\section*{Coercive-field limit of the FeFET memory window}

The memory window $\mathrm{MW}$ of a ferroelectric field-effect transistor (FeFET) is the separation of the threshold voltages that belong to the two branches of the polarisation loop. For a ferroelectric of thickness $t_F$ and coercive field $E_c$, with a saturated loop and no trapping, the window is independent of the interlayer capacitance and smaller than $2E_ct_F$. It tends to $2E_ct_F$ as the branches become steep, provided that the polarisation is large enough in the sense of comment~8.

\paragraph{1. On the stack, the signs and the premises.}
The stack consists of a metal gate, the ferroelectric, a linear insulating interlayer of capacitance $C_I$, and an n-channel semiconductor film. A stack without interlayer has $1/C_I=0$. Units are SI, charges and capacitances are per unit area, and $q>0$ is the elementary charge. The field $E$ in the ferroelectric, the polarisation $P$ and the displacement $D$ count as positive from gate to channel, so a positive $P$ attracts electrons into the channel. The premises are the following.
\begin{itemize}
\item[(P1)] The stack is uniform in its plane. Source and drain are at zero potential, and the field vanishes behind the film.
\item[(P2)] The ferroelectric and the interlayer contain no free charge. A sheet charge $\sigma$ at the boundary between interlayer and channel is independent of the voltage history. This is the meaning of ``no trapping''.
\item[(P3)] The channel is in equilibrium with the source. Its net charge $Q_s$, which includes carriers and ionised dopants, is a single-valued decreasing function of the surface potential $\psi$. Its electron sheet density $n$ is a single-valued increasing function of $\psi$.
\item[(P4)] In the ferroelectric $D=\varepsilon E+P$. Here $P$ is the switchable polarisation, uniform through the thickness, and the constant $\varepsilon=\varepsilon_b\varepsilon_0>0$ is the permittivity of the non-switching background.
\item[(P5)] The gate voltage is swept quasi-statically between negative and positive saturation, so that $P$ follows the two branches defined in comment~2. One threshold is read on the rising sweep and the other on the falling sweep.
\end{itemize}

\paragraph{2. On ``a saturated loop''.}
The branches are taken to be displaced copies of one curve,
\begin{equation}
P_\pm(E)=f(E\mp E_c).
\label{eq:branches}
\end{equation}
The function $f$ is smooth and odd, has $f'>0$, and tends to $\pm P_s$ at large positive and negative argument, where $P_s$ is the saturation polarisation. The upper sign denotes the ascending branch, which starts from negative saturation (the erased state). The lower sign denotes the descending branch, which starts from positive saturation (the programmed state). The coercive field $E_c>0$ is thus defined by the zeros of the \emph{polarisation}, $P_\pm(\pm E_c)=0$, and the remanent polarisation is $P_r=f(E_c)$.

On each branch the displacement
\begin{equation}
D=\varepsilon E+f(E\mp E_c)
\label{eq:D}
\end{equation}
has the slope $\varepsilon+f'>0$ and takes every real value. Equation~\eqref{eq:D} therefore has a unique, increasing inverse on each branch, written $E_\pm(D)$.

\paragraph{3. On the division of the gate voltage.}
By (P2) and Gauss's law, $D$ has the same value throughout the ferroelectric and the interlayer. A Gaussian box with one face in the interlayer and the other behind the film encloses the charge $Q_s+\sigma$. The outward flux is $-D$ through the first face and zero through the second, so
\begin{equation}
D=-(Q_s+\sigma).
\label{eq:gauss}
\end{equation}
The channel charge fixes the displacement, and $P$ enters through its share of $D$. The potential falls by $t_FE$ across the ferroelectric and by $D/C_I$ across the interlayer. Adding these drops to the surface potential gives
\begin{equation}
V_G=V_0+\psi+\frac{D}{C_I}+t_FE_\pm(D),
\label{eq:VG}
\end{equation}
where the constant $V_0$ contains the work-function difference and the choice of zero for $\psi$.

Raising $\psi$ lowers $Q_s$ by (P3), raises $D$ by Eq.~\eqref{eq:gauss}, and raises $E_\pm(D)$. No term of Eq.~\eqref{eq:VG} decreases, so $V_G$ is a strictly increasing function of $\psi$ on either branch. Each gate voltage then corresponds to one channel state per branch, and each sweep crosses the threshold once.

\paragraph{4. On ``at the same channel charge''.}
Threshold is defined by a chosen electron sheet density $n_T$, the same for both sweeps. By (P3) this density fixes one surface potential $\psi_T$ and one net charge $Q_T$. By (P2) and Eq.~\eqref{eq:gauss} it also fixes one displacement,
\begin{equation}
D_T=-(Q_T+\sigma).
\label{eq:DT}
\end{equation}
With the abbreviation $E_\pm=E_\pm(D_T)$, the two threshold voltages are
\begin{equation}
V_T^\pm=V_0+\psi_T+\frac{D_T}{C_I}+t_FE_\pm .
\label{eq:VT}
\end{equation}
The first three terms are common to both branches and cancel in the difference:
\begin{equation}
\mathrm{MW}\equiv V_T^+-V_T^-=t_F\,(E_+-E_-).
\label{eq:width}
\end{equation}
The window is the thickness times the horizontal width of the $D$--$E$ loop at the height $D_T$. Neither Eq.~\eqref{eq:D} nor Eq.~\eqref{eq:DT} contains $C_I$, so the window is independent of the interlayer capacitance. This step has not required $D_T$ to be small. A change of $C_I$ moves both thresholds by the same amount, through the term $D_T/C_I$.

\paragraph{5. On the depolarising field.}
Inserting $D=\varepsilon E+P$ into the voltage sum and solving for the field gives
\begin{equation}
E=\frac{C_I\,(V_G-V_0-\psi)-P}{\varepsilon+C_It_F}.
\label{eq:dep}
\end{equation}
The part proportional to $-P$ is the depolarising field at given $V_G$ and $\psi$, and it does depend on $C_I$. The two thresholds, however, are compared at equal $D$, and the gate voltage takes whatever value is needed to produce that $D$. The field is then $E=(D_T-P)/\varepsilon$. Depolarisation is present in this expression as $-P/\varepsilon$, while the interlayer carries the same voltage in both states. Equations~\eqref{eq:dep} and \eqref{eq:width} are therefore consistent.

\paragraph{6. On replacing the loop width by $2E_c$.}
By Eq.~\eqref{eq:branches} the branches are $2E_c$ apart at equal $P$, whereas Eq.~\eqref{eq:width} asks for their distance at equal $D$. To find that distance, put $u_\pm=E_\pm\mp E_c$ and $g(u)=\varepsilon u+f(u)$. At threshold Eq.~\eqref{eq:D} becomes
\begin{equation}
g(u_\pm)=D_T\mp\varepsilon E_c .
\label{eq:g}
\end{equation}
Since $g$ increases, $u_->u_+$. The chord slope of $f$ between these points,
\begin{equation}
\chi=\frac{f(u_-)-f(u_+)}{u_--u_+},
\label{eq:chord}
\end{equation}
is therefore defined and positive, and it has the dimension of a permittivity. Subtracting the two equations~\eqref{eq:g} gives
\begin{equation}
(\varepsilon+\chi)(u_--u_+)=2\varepsilon E_c .
\end{equation}
The definition of $u_\pm$ gives $E_+-E_-=2E_c-(u_--u_+)$. Eliminating $u_--u_+$ and using Eq.~\eqref{eq:width}, we obtain
\begin{equation}
\boxed{\;\mathrm{MW}=2E_ct_F\,\frac{\chi}{\varepsilon+\chi}\;}
\label{eq:main}
\end{equation}
and hence
\begin{equation}
0<\mathrm{MW}<2E_ct_F .
\label{eq:limit}
\end{equation}
This is the coercive-field limit. It holds under (P1)--(P5) for every $D_T$ and every $f$ of the class stated in comment~2. The positive sign means that the erased state has the higher threshold: for a gate voltage between the thresholds, $n<n_T$ on the rising sweep and $n>n_T$ on the falling sweep.

\paragraph{7. On the two coercive fields and the role of $P_r$.}
Because $f$ is odd, reversing the signs of $E$ and $D$ in Eq.~\eqref{eq:D} exchanges the branches:
\begin{equation}
E_-(D)=-E_+(-D).
\label{eq:sym}
\end{equation}
At $D_T=0$ the threshold fields are thus $\pm E_0$, with
\begin{equation}
\varepsilon E_0=f(E_c-E_0),\qquad \mathrm{MW}=2E_0t_F .
\label{eq:E0}
\end{equation}
The field $E_0$ is the coercive field of the \emph{displacement} loop, and Eq.~\eqref{eq:limit} shows that $0<E_0<E_c$. At zero displacement, ``twice the coercive field times the thickness'' is therefore an equality for the zero crossing of $D$ and an upper bound for the zero crossing of $P$.

A second form of the window follows from subtracting the two relations $D_T=\varepsilon E_\pm+P_\pm(E_\pm)$. With $C_F=\varepsilon/t_F$,
\begin{equation}
\mathrm{MW}=\frac{\Delta P}{C_F},\qquad \Delta P=P_-(E_-)-P_+(E_+).
\label{eq:dP}
\end{equation}
Here $\Delta P$ is the difference of the polarisations present \emph{at threshold}. At $D_T=0$ it equals $2\varepsilon E_0=2f(E_c-E_0)$, which is less than $2P_r$, because part of the remanent polarisation has been switched back by the time the threshold is reached. For any $D_T$ the inequality $|P|<P_s$ gives $\Delta P<2P_s$. Together with Eq.~\eqref{eq:limit} this yields
\begin{equation}
\mathrm{MW}<2t_F\,\min\!\left(E_c,\frac{P_s}{\varepsilon}\right).
\label{eq:both}
\end{equation}
If $P_s<\varepsilon E_c$, the second entry is the smaller one, and the window cannot approach $2E_ct_F$ however steep the branches are.

\paragraph{8. On when the limit is reached.}
For an explicit estimate, choose the model branch
\begin{equation}
f(u)=P_s\tanh\frac{u}{w},\qquad
w=\frac{E_c}{\mathrm{artanh}(P_r/P_s)},
\label{eq:tanh}
\end{equation}
where the value of the switching width $w$ follows from $f(E_c)=P_r$. Define two pure numbers,
\begin{equation}
\eta=\frac{\varepsilon w}{P_s},\qquad
m=\frac{|D_T|+\varepsilon E_c}{P_s},
\label{eq:eta}
\end{equation}
and suppose that $m<1$. The two terms of $g(u)$ have the same sign, so $|f(u)|\le|g(u)|$. Equation~\eqref{eq:g} then gives $|f(u_\pm)|\le mP_s$, and since $f$ is monotonic the same bound holds between $u_+$ and $u_-$. The slope $f'=(P_s/w)(1-f^2/P_s^2)$ consequently lies between $(1-m^2)P_s/w$ and $P_s/w$ on this interval. So does $\chi$, which is the mean of $f'$ over the interval. The factor $\chi/(\varepsilon+\chi)$ in Eq.~\eqref{eq:main} increases with $\chi$, and therefore
\begin{equation}
\frac{1}{1+\eta/(1-m^2)}\le\frac{\mathrm{MW}}{2E_ct_F}\le\frac{1}{1+\eta}.
\label{eq:sandwich}
\end{equation}
Both bounds tend to 1 as $\eta\to0$ at fixed $m<1$, which gives
\begin{equation}
\mathrm{MW}\to2E_ct_F .
\label{eq:steep}
\end{equation}
By the lower bound, the relative shortfall from this limit is less than $\eta/(1-m^2)$. Once that number is small, a further increase of $P_s$ at fixed $w$ can add no more than this fraction of $2E_ct_F$ to the window.

\paragraph{9. On ``nearly zero'' channel charge.}
Equations~\eqref{eq:width} and \eqref{eq:sym} give $\mathrm{MW}=t_F[E_+(D_T)+E_+(-D_T)]$. The window is an even function of $D_T$, and its Taylor series has no linear term:
\begin{equation}
\mathrm{MW}=2E_0t_F+t_FE_+''(0)\,D_T^2+O(D_T^4).
\label{eq:taylor}
\end{equation}
Differentiating Eq.~\eqref{eq:D} once and twice with respect to $D$ gives
\begin{equation}
E_+'=\frac{1}{\varepsilon+f'},\qquad
E_+''=-\frac{f''}{(\varepsilon+f')^3}.
\label{eq:deriv}
\end{equation}
At $D=0$ the ascending branch has $f=-\varepsilon E_0=-zP_s$, which defines $z=\varepsilon E_0/P_s$. For the model branch the derivatives at this point are $f'=(P_s/w)(1-z^2)$ and $f''=2(P_s/w^2)\,z(1-z^2)$. Inserting them into Eqs.~\eqref{eq:deriv} and \eqref{eq:taylor}, and using $zw/E_0=\eta$, we find
\begin{equation}
\mathrm{MW}=2E_0t_F\left[1-\kappa\,\frac{D_T^2}{P_s^2}\right]+O(D_T^4),\qquad
\kappa=\frac{\eta\,(1-z^2)}{(1+\eta-z^2)^3}.
\label{eq:kappa}
\end{equation}
Doping, fixed charge and the choice of $n_T$ enter the window through $D_T$. For a given ferroelectric, the departure of the window from $2E_0t_F$ is of second order in $D_T$ in the limit $D_T\to0$.

\paragraph{10. On ``no trapping''.}
Relax (P2), so that the sheet charge has the values $\sigma\pm\Delta\sigma/2$ at the two threshold crossings. A positive $\Delta\sigma$ describes electrons that are captured during programming and released during erasure. The displacements at threshold become $D_T\mp\Delta\sigma/2$, and Eq.~\eqref{eq:VG} gives
\begin{equation}
\mathrm{MW}=t_F\left[E_+\!\left(D_T-\frac{\Delta\sigma}{2}\right)-E_-\!\left(D_T+\frac{\Delta\sigma}{2}\right)\right]-\frac{\Delta\sigma}{C_I}.
\end{equation}
At $D_T=0$ and to first order in $\Delta\sigma$, Eqs.~\eqref{eq:sym} and \eqref{eq:deriv} reduce this to
\begin{equation}
\mathrm{MW}=2E_0t_F-\Delta\sigma\left[\frac{t_F}{\varepsilon+f'(E_c-E_0)}+\frac{1}{C_I}\right].
\label{eq:trap}
\end{equation}
Such trapping narrows the window and makes it depend on $C_I$, because the interlayer no longer carries the same voltage at the two thresholds.

\paragraph{11. On what saturation demands of the interlayer and the channel.}
Restore (P2). The model branches meet asymptotically, so a criterion for saturation is needed: let the sweep turn where the ascending branch has reached $sP_s$, with $s$ close to 1. The gap between the branches is then less than $(1-s)P_s$. The field and displacement at the turning point, and the voltage $V_W$ across the two insulating layers, are
\begin{equation}
\begin{aligned}
E_W&=E_c+w\,\mathrm{artanh}\,s,\qquad D_W=\varepsilon E_W+sP_s,\\
V_W&=t_FE_W+\frac{D_W}{C_I}.
\end{aligned}
\label{eq:write}
\end{equation}
The interlayer, which cancels from the window, thus enters the voltage needed to satisfy (P5).

The opposite turning point lies at $-D_W$, where Eq.~\eqref{eq:gauss} requires the channel charge $Q_s=D_W-\sigma$. Consider a film without holes whose fully ionised donors have the sheet charge $Q_D$. Its charge is $Q_s=Q_D-qn<Q_D$, so it cannot reach that turning point if $Q_D+\sigma<D_W$. Equations~\eqref{eq:gauss} and \eqref{eq:DT} give $D=D_T+q(n-n_T)$ for this film, and a falling sweep that passes threshold must end at some $D_1$ with $D_T-qn_T<D_1<D_T$.

Assume that $P$ does not decrease while $E$ rises again, so that the return curve has $dD/dE\ge\varepsilon$. On the way back from $D_1$ to $D_T$ the field then rises by at most $(D_T-D_1)/\varepsilon$, starting from $E_-(D_1)<E_-(D_T)$. The separation $\Delta V_T$ of the two threshold crossings therefore obeys
\begin{equation}
\Delta V_T<\frac{t_F\,(D_T-D_1)}{\varepsilon}<\frac{qn_T}{C_F}.
\label{eq:noholes}
\end{equation}
For such a film, the use of Eq.~\eqref{eq:main} presupposes an additional supply of positive charge during erasure.

\paragraph{12. Numerical illustration: a PZT gate on an oxide-semiconductor channel.}
Take a lead zirconate titanate (PZT) layer of thickness $t_F=250$~nm, represented by the model branch~\eqref{eq:tanh}. All other parameters are assumed, and the results are those of this model. The assumed ferroelectric parameters are $E_c=50$~kV/cm, $P_s=20$~$\mu$C/cm$^2$, $P_r=18$~$\mu$C/cm$^2$ and $\varepsilon_b=300$. For the n-type oxide film we assume $Q_D=0.2$~$\mu$C/cm$^2$, a threshold criterion $qn_T=0.02$~$\mu$C/cm$^2$, and $\sigma=0$. To satisfy (P5), the model is assumed to include a source of holes that charges the channel at strongly negative $\psi$ and contributes no charge at threshold.

The coercive-field limit is
\begin{equation}
2E_ct_F=2.50\ \mathrm{V}.
\end{equation}
The displacement at threshold is $D_T=qn_T-Q_D=-0.18$~$\mu$C/cm$^2$, and the switching width is $w=34.0$~kV/cm. Hence $\eta=0.0451$ and $m=0.0754$, and Eq.~\eqref{eq:sandwich} confines the window between $2.3915$~V and $2.3921$~V. Solving Eq.~\eqref{eq:D} on the two branches gives $E_+=47.55$~kV/cm and $E_-=-48.13$~kV/cm, so that
\begin{equation}
\mathrm{MW}=2.3920\ \mathrm{V},
\end{equation}
which is $4.3$\,\% below the limit.

Equation~\eqref{eq:E0} gives $E_0=47.84$~kV/cm. With $\kappa=0.0398$, Eq.~\eqref{eq:kappa} shows that the nonzero channel charge lowers the window by $7.7$~$\mu$V from $2E_0t_F$. The background capacitance is $C_F=1.06$~$\mu$F/cm$^2$, and the polarisation difference at threshold is $\Delta P=2.54$~$\mu$C/cm$^2$, or $7.1$\,\% of $2P_r$.

The saturation polarisation $P_s$ is varied in the figure at fixed $t_F$, $E_c$, $\varepsilon$ and $D_T$, and the window is shown for the switching width $w=34.0$~kV/cm and for one tenth of it, together with the upper bound of Eq.~\eqref{eq:both}. Below $P_s=\varepsilon E_c=1.33$~$\mu$C/cm$^2$ even the steep branches give less than $2t_FP_s/\varepsilon$, while above it the window levels off towards $2E_ct_F$, and does so sooner for the steeper branches. The assumed PZT layer, with the width $w$ and $P_s=20$~$\mu$C/cm$^2$, lies in the range where more polarisation adds little to the window.

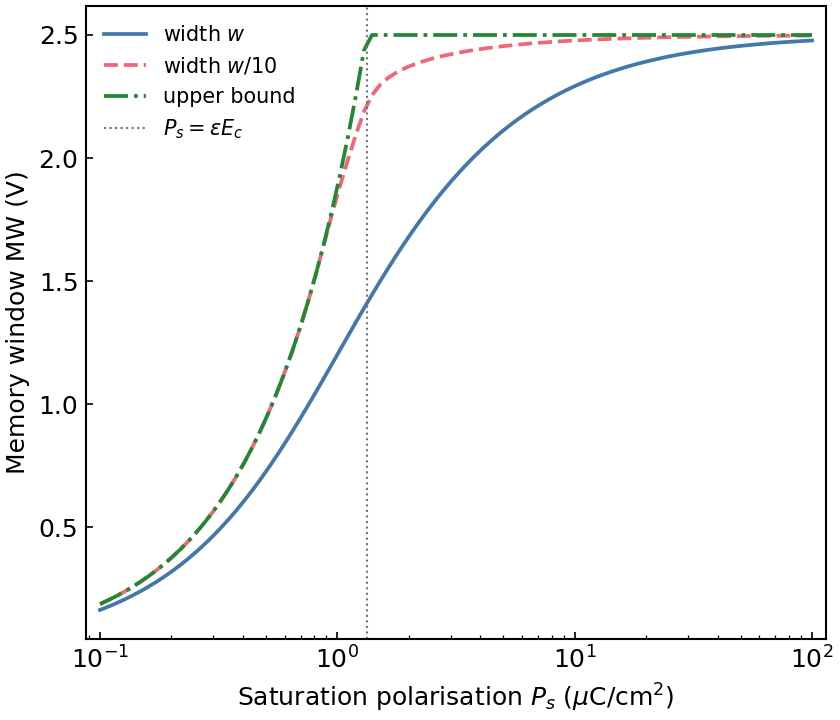

For an assumed saturation criterion $s=0.99$, Eq.~\eqref{eq:write} gives $E_W=140$~kV/cm and $D_W=23.5$~$\mu$C/cm$^2$. The table lists the results for two assumed interlayer capacitances, with the thresholds of Eq.~\eqref{eq:VT} measured from $V_0+\psi_T$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$C_I$ ($\mu$F/cm$^2$) & $V_T^+$ (V) & $V_T^-$ (V) & MW (V) & $V_W$ (V)\\
\hline
$2$ & $1.099$ & $-1.293$ & $2.392$ & $15.3$\\
$10$ & $1.171$ & $-1.221$ & $2.392$ & $5.8$\\
\hline
\end{tabular}
\end{center}
The smaller capacitance shifts both thresholds by the same amount and raises the write voltage, while the window is unchanged. Since $D_W$ is $118$ times $Q_D$, the donors cannot supply the charge for negative saturation, and without the assumed source of holes Eq.~\eqref{eq:noholes} would hold the threshold separation below $18.8$~mV. With that source the loop is saturated, and the model has a window of $2.39$~V for either interlayer, against the coercive-field limit of $2.50$~V.